# Local neutrality in field-coupled dopant diffusion

During an anneal at 1000 °C, arsenic in an emitter and boron in the base below it share one electric field. A gradient of either dopant therefore drives a flux of both. Under local neutrality this coupling takes the form of a matrix acting on the concentration gradients. Here neutrality is replaced by Poisson's equation, and the first correction is evaluated for a model emitter and base in silicon.

## Premises and conventions

- $C_i$ is the concentration of ionised dopant $i$ and $z_i$ its charge number: $z=+1$ for arsenic and $z=-1$ for boron.
- $N=\sum_j z_jC_j$ is the net dopant charge density divided by the elementary charge $e>0$.
- The dimensionless potential is $u=e\phi/(k_BT)$, with $u=0$ where $n=p=n_i$. Boltzmann statistics give $n=n_ie^{u}$ and $p=n_ie^{-u}$.
- Temperature, permittivity $\varepsilon$ and intrinsic concentration $n_i$ are uniform. The dopants are fully ionised.
- Dopants move as dilute pairs with point defects. Pairing and charge exchange are in local equilibrium, and the neutral defects have a uniform concentration.
- Depth $x$ increases into the wafer. A positive flux or field points that way.

## From point defects to a flux law

Let a dopant of charge $z$ pair with a defect of charge $m$. In equilibrium the defect concentration is proportional to $e^{-mu}$. By mass action the pair concentration is $K_mC\,e^{-mu}$, where $K_m$ does not depend on position. The pair has charge $z+m$ and diffusivity $d_m$, so its flux is

$$
\mathbf J_m=-d_m\left[\nabla\!\left(K_mCe^{-mu}\right)+(z+m)K_mCe^{-mu}\nabla u\right].
$$

The derivative of the exponential gives $-mC\nabla u$, which cancels the part of the drift due to the defect charge:

$$
\mathbf J_m=-d_mK_me^{-mu}\left(\nabla C+zC\nabla u\right).
$$

Summing over defect charges gives, for each dopant,

$$
\mathbf J_i=-D_i(u)\left(\nabla C_i+z_iC_i\nabla u\right),\qquad
D_i(u)=\sum_m d_{i,m}K_{i,m}e^{-mu}.
$$

Neutrality has not been used so far. The potential enters this law twice: its gradient causes drift, and its value sets the diffusivity.

## Where neutrality enters

Poisson's equation supplies the potential:

$$
\varepsilon\nabla^2\phi=-e(p-n+N).
$$

With $p-n=-2n_i\sinh u$ and the scaled doping $s=N/(2n_i)$, it becomes

$$
\sinh u=s+L^2\nabla^2u,\qquad
L^2=\frac{\varepsilon k_BT}{2e^2n_i}.
$$

Local neutrality means dropping $L^2\nabla^2u$. The potential then follows from the doping at the same point:

$$
u_0=\operatorname{arsinh}\frac{N}{2n_i},\qquad
\nabla u_0=\frac{\nabla N}{S},\qquad
S=\sqrt{N^2+4n_i^2}.
$$

Inserting $\nabla N=\sum_jz_j\nabla C_j$ into the flux law gives the diffusion matrix:

$$
\mathbf J_i=-\sum_jD_{ij}\nabla C_j,\qquad
D_{ij}=D_i(u_0)\left[\delta_{ij}+\frac{z_iz_jC_i}{S}\right].
$$

For arsenic and boron the product $z_iz_j$ is $-1$, so the off-diagonal elements are negative. A boron flux driven by an arsenic gradient runs towards higher arsenic concentration.

The assumption does two jobs. It makes the potential a function of the local concentrations, and it makes the field linear in their first gradients. The second property is what permits a matrix.

## The first correction

Take a doping profile that is smooth on the scale $L$, and write $u=u_0+u_1$, where $u_1$ is of order $L^2$. Expanding $\sinh u$ to that order gives

$$
\sinh u_0+u_1\cosh u_0=s+L^2\nabla^2u_0.
$$

The terms $\sinh u_0$ and $s$ cancel. Since $\cosh u_0=S/(2n_i)$,

$$
u_1=\lambda^2\nabla^2u_0,\qquad
\lambda^2=\frac{\varepsilon k_BT}{e^2S}.
$$

The length $\lambda$ is the local Debye length at the anneal temperature. Because $S\ge2n_i$, it is at most $L$.

The flux, corrected to first order, is

$$
\mathbf J_i=-\sum_jD_{ij}\nabla C_j
-D_iz_iC_i\nabla\!\left(\lambda^2\nabla\!\cdot\!\frac{\nabla N}{S}\right)
-u_1\frac{dD_i}{du}\left(\nabla C_i+z_iC_i\nabla u_0\right),
$$

with $D_i$ and its derivative taken at $u_0$. The second term changes the drift. It contains derivatives of the concentrations up to third order, so it cannot be absorbed into a matrix that acts on first gradients and depends on local concentrations alone. The third term changes the diffusivity, because the charged-defect population responds to the corrected potential.

### A check with a weak ripple

For $|s|\ll1$, $\sinh u$ may be replaced by $u$. A doping ripple $s=s_0\cos kx$ then has the periodic solution

$$
u=\frac{s}{1+k^2L^2}.
$$

Its expansion begins with $u=s(1-k^2L^2)$. The formula for $u_1$ gives the same term, since $\lambda\to L$ and $s''=-k^2s$. The expansion parameter is thus the square of the Debye length over the length on which the doping varies.

### The effect of the surface

Consider two solutions for the same doping that agree deep in the wafer but obey different surface conditions. By the mean value theorem their difference $w$ satisfies

$$
L^2w''=w\cosh\tilde u,
$$

where $\tilde u$ lies between the two potentials. Since $\cosh\tilde u\ge1$, comparison with a decaying exponential gives $|w(x)|\le|w(0)|e^{-x/L}$. The surface condition is therefore forgotten over the length $L$, and the interior correction may be computed from the doping profile.

## The relative change of the field

In one dimension, let primes denote derivatives with respect to $x$ and set $c=\sqrt{1+s^2}$. Then

$$
u_0'=\frac{s'}{c},\qquad
u_1=L^2\left(\frac{s''}{c^2}-\frac{s\,s'^2}{c^4}\right).
$$

Differentiating $u_1$ and dividing by $u_0'$ gives the relative field correction, wherever $s'\ne0$:

$$
r=\frac{u_1'}{u_0'}=L^2\left[\frac{s'''}{s'c}-\frac{s'^2+4ss''}{c^3}+\frac{4s^2s'^2}{c^5}\right].
$$

At the metallurgical junction $N=0$, so $s=0$ and $c=1$. The expression reduces to

$$
r_j=L^2\left[\frac{N'''}{N'}-\left(\frac{N'}{2n_i}\right)^2\right].
$$

The first term comes from the shape of the net doping. The second comes from the nonlinear carrier response.

To turn this into a flux change, let $h_i$ be the share of drift in the neutral flux:

$$
h_i=\frac{z_iC_iu_0'}{C_i'+z_iC_iu_0'}.
$$

The relative flux change is then

$$
\frac{\delta J_i}{J_i}=h_ir+u_1\frac{d\ln D_i}{du}.
$$

## Boron base under an arsenic emitter

The model represents one instant of the anneal, with assumed profiles

$$
C_{\rm As}=A\,e^{-x^2/a^2},\qquad
C_{\rm B}=B\,e^{-(x-2a)^2/a^2}.
$$

| Input | Value | Status |
|---|---:|---|
| Temperature | 1273 K | given |
| Intrinsic concentration $n_i$ | 10¹⁹ cm⁻³ | assumed |
| Arsenic peak $A$ | 5 × 10¹⁹ cm⁻³ | assumed |
| Boron peak $B$ | 5 × 10¹⁸ cm⁻³ | assumed |
| Profile length $a$ | 40 nm | assumed |
| Static dielectric constant | 11.7 | compiled value, Ioffe Institute, 300 K |

The dielectric constant is assumed to keep its listed value at the anneal temperature. All results below are results of this model.

The inputs give $L=$ 1.88 nm and $L^2/a^2=$ 0.00222. Setting the two concentrations equal and taking logarithms locates the junction:

$$
x_j=a\left[1+\frac14\ln\frac{A}{B}\right].
$$

This depth is 63.0 nm, while the boron peak lies at 80 nm. At the junction, two different surface conditions whose potentials differ by one thermal voltage $k_BT/e$ at the surface leave a difference of at most 2.9 × 10⁻¹⁵ thermal voltages.

### The neutral matrix at the junction

Both dopants have the same concentration there, and $S=2n_i$. With $\kappa=C_{\rm B}/(2n_i)=$ 0.209, and the order arsenic, boron, the matrix is

$$
\begin{pmatrix}
D_{\rm As}(1+\kappa) & -D_{\rm As}\kappa\\
-D_{\rm B}\kappa & D_{\rm B}(1+\kappa)
\end{pmatrix}.
$$

Drift supplies 49.6 percent of the neutral boron flux and 21.0 percent of the neutral arsenic flux at this depth.

### The corrected field

The neutral field is $E_0=-(k_BT/e)u_0'$. It is positive at both depths, so it pushes boron ions towards the surface.

| Quantity | Junction | Boron peak |
|---|---:|---:|
| Neutral field $E_0$ (mV/nm) | 2.29 | 0.492 |
| First correction $rE_0$ (mV/nm) | 0.00649 | 0.0116 |
| Relative correction $r$ (percent) | 0.283 | 2.36 |
| Potential correction $u_1$ | 0.00426 | 0.00244 |

The first correction strengthens the field at both depths. At the junction the two terms in the bracket of $r_j$, multiplied by $a^2$, are 1.98 and 0.698. Their difference sets the result, so the nonlinear response offsets part of the shape term.

The relative correction is larger at the boron peak for two reasons: the neutral field is weaker there, and the added field is stronger. A percentage quoted for one depth therefore does not describe the whole profile.

Depth $x$ is varied through the junction and the boron peak in the plot of the first-order correction $r$, with the anneal temperature of 1000 °C, $n_i=$ 10¹⁹ cm⁻³, $A=$ 5 × 10¹⁹ cm⁻³, $B=$ 5 × 10¹⁸ cm⁻³ and $a=$ 40 nm held fixed. The correction changes sign at 60.2 nm, slightly shallower than the junction. At the smaller depths shown it weakens the neutral field, while at larger depths it strengthens the field and $r$ rises steeply through the boron peak.

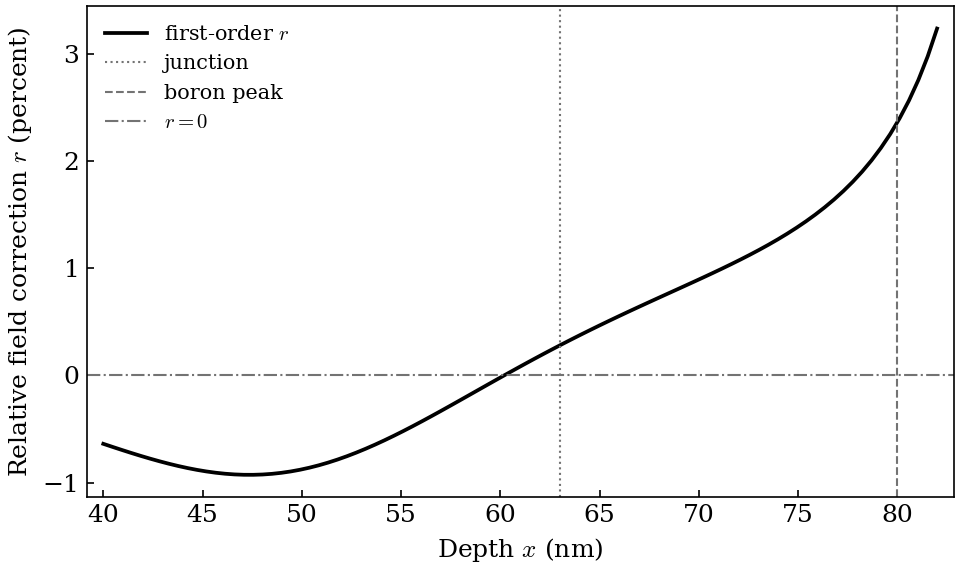

### The next term

The size of the next contribution follows from the recursion

$$
\sinh u^{(k+1)}=s+L^2\frac{d^2u^{(k)}}{dx^2},\qquad u^{(0)}=u_0.
$$

Each step multiplies the error of the previous potential by a factor of order $L^2$. The second iterate thus includes all terms through $L^4$. It gives relative field changes of 0.233 percent at the junction and 2.36 percent at the boron peak. The sign of the first correction survives at both depths. The next contribution matters more at the junction, where the leading terms partly offset each other.

### The corrected fluxes

The diffusivity term needs a model for the defects. Assume that boron moves through neutral and singly positive defects, and arsenic through neutral and singly negative ones:

$$
D_{\rm B}=D_{\rm B}^{0}+D_{\rm B}^{+}e^{-u},\qquad
D_{\rm As}=D_{\rm As}^{0}+D_{\rm As}^{-}e^{u}.
$$

Let $f_{\rm B}$ and $f_{\rm As}$ be the fractions of the diffusivity carried by charged defects at $u_0$. Each lies between 0 and 1. Differentiation gives

$$
\frac{d\ln D_{\rm B}}{du}=-f_{\rm B},\qquad
\frac{d\ln D_{\rm As}}{du}=f_{\rm As}.
$$

The flux changes are linear in these fractions, so the two end values bracket every mixture. A positive entry below means a larger flux magnitude.

| First-order flux change (percent) | Neutral defects, $f=0$ | Charged defects, $f=1$ |
|---|---:|---:|
| Boron at junction | 0.141 | −0.286 |
| Arsenic at junction | 0.0594 | 0.486 |
| Boron at boron peak | 2.36 | 2.12 |
| Arsenic at boron peak | 0.101 | 0.346 |

For boron at the junction the two effects oppose each other. The stronger field adds to the flux, while the higher potential lowers the positive-defect population. To first order they cancel at $f_{\rm B}=$ 0.330.

At the boron peak $C_{\rm B}'=0$. Fickian diffusion vanishes there, drift supplies the whole boron flux, and the field correction enters it undiluted. Arsenic still has a steep gradient at that depth, so its flux receives a smaller share of the same field correction.

## Scaling to another profile

Keep the temperature, $n_i$, $A$ and $B$ fixed, and stretch both profiles by changing $a$. The derivatives in $r$ then scale so that

$$
r\propto\frac{L^2}{a^2}.
$$

Doubling $a$ divides the relative correction $r$ at the same $x/a$ by four. For the relative field correction at the boron peak to be one percent, the profile length must be 61.5 nm.

For a different profile shape, the estimate takes three steps:

1. Compute $s=N/(2n_i)$ and its first three derivatives at the depth of interest.
2. Evaluate $r$ and $u_1$ from the formulas above.
3. Weight $r$ by the drift share $h_i$, then add $u_1\,d\ln D_i/du$.

The result is the fractional flux error made by the neutral matrix, to first order in $L^2$. In the present model its largest tabulated value occurs for boron at the boron peak, where the flux has no Fickian part.